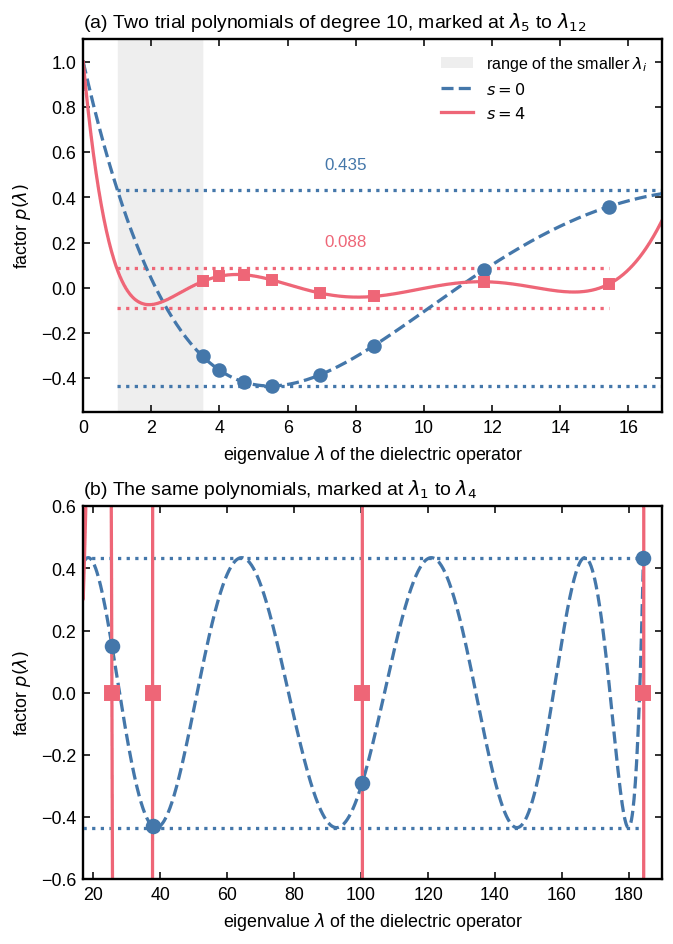

In a model metal film whose electrons feel only their average electrostatic repulsion, an input density produces a different output density. The mismatch, called the residual, is a sum of components, each with its own eigenvalue $\lambda$. For small corrections, a step built from ten response calculations multiplies each component by $p(\lambda)$, a polynomial of degree at most 10 with $p(0)=1$. The number $s$ counts the roots placed exactly on the largest eigenvalues.

**1. In (b) the solid curve shoots out of the frame between the squares. Does that spoil the step?**

No. Only the values at eigenvalues act on the residual, and there are none between the squares. All four squares lie at zero, so those components vanish.

**2. Both polynomials have ten roots. Why is the solid one so much flatter in (a)?**

Count the dashed curve's zero crossings in (b) and compare them with its circles. It spends more roots there than there are eigenvalues, yet no circle lies at zero. Few roots remain for (a), so it makes one deep, wide swing. The solid curve pays one root per eigenvalue in (b) and has six left to hold it down in (a).

**3. The dotted lines limit each component. Why do they also limit the whole residual?**

Measured by electrostatic energy, the components are perpendicular, so their squares add as in Pythagoras' theorem. If every component shrinks to at most 0.088 of its size, so does the total. The residual's energy then falls to at most $0.088^2\approx0.008$ of its starting value; the dashed curve guarantees only $0.435^2\approx0.19$.

**4. To draw the solid curve, one must know the four largest eigenvalues. Must the program know them too?**

No. The step automatically uses whichever allowed polynomial leaves the smallest total residual. The solid curve is one candidate, so the step can't do worse. For the starting residual, the best polynomial would leave eleven times less than the solid curve guarantees. The real first step still leaves 64%, because that correction isn't small. The curve is a proof that a good polynomial exists, not a recipe for finding the best one.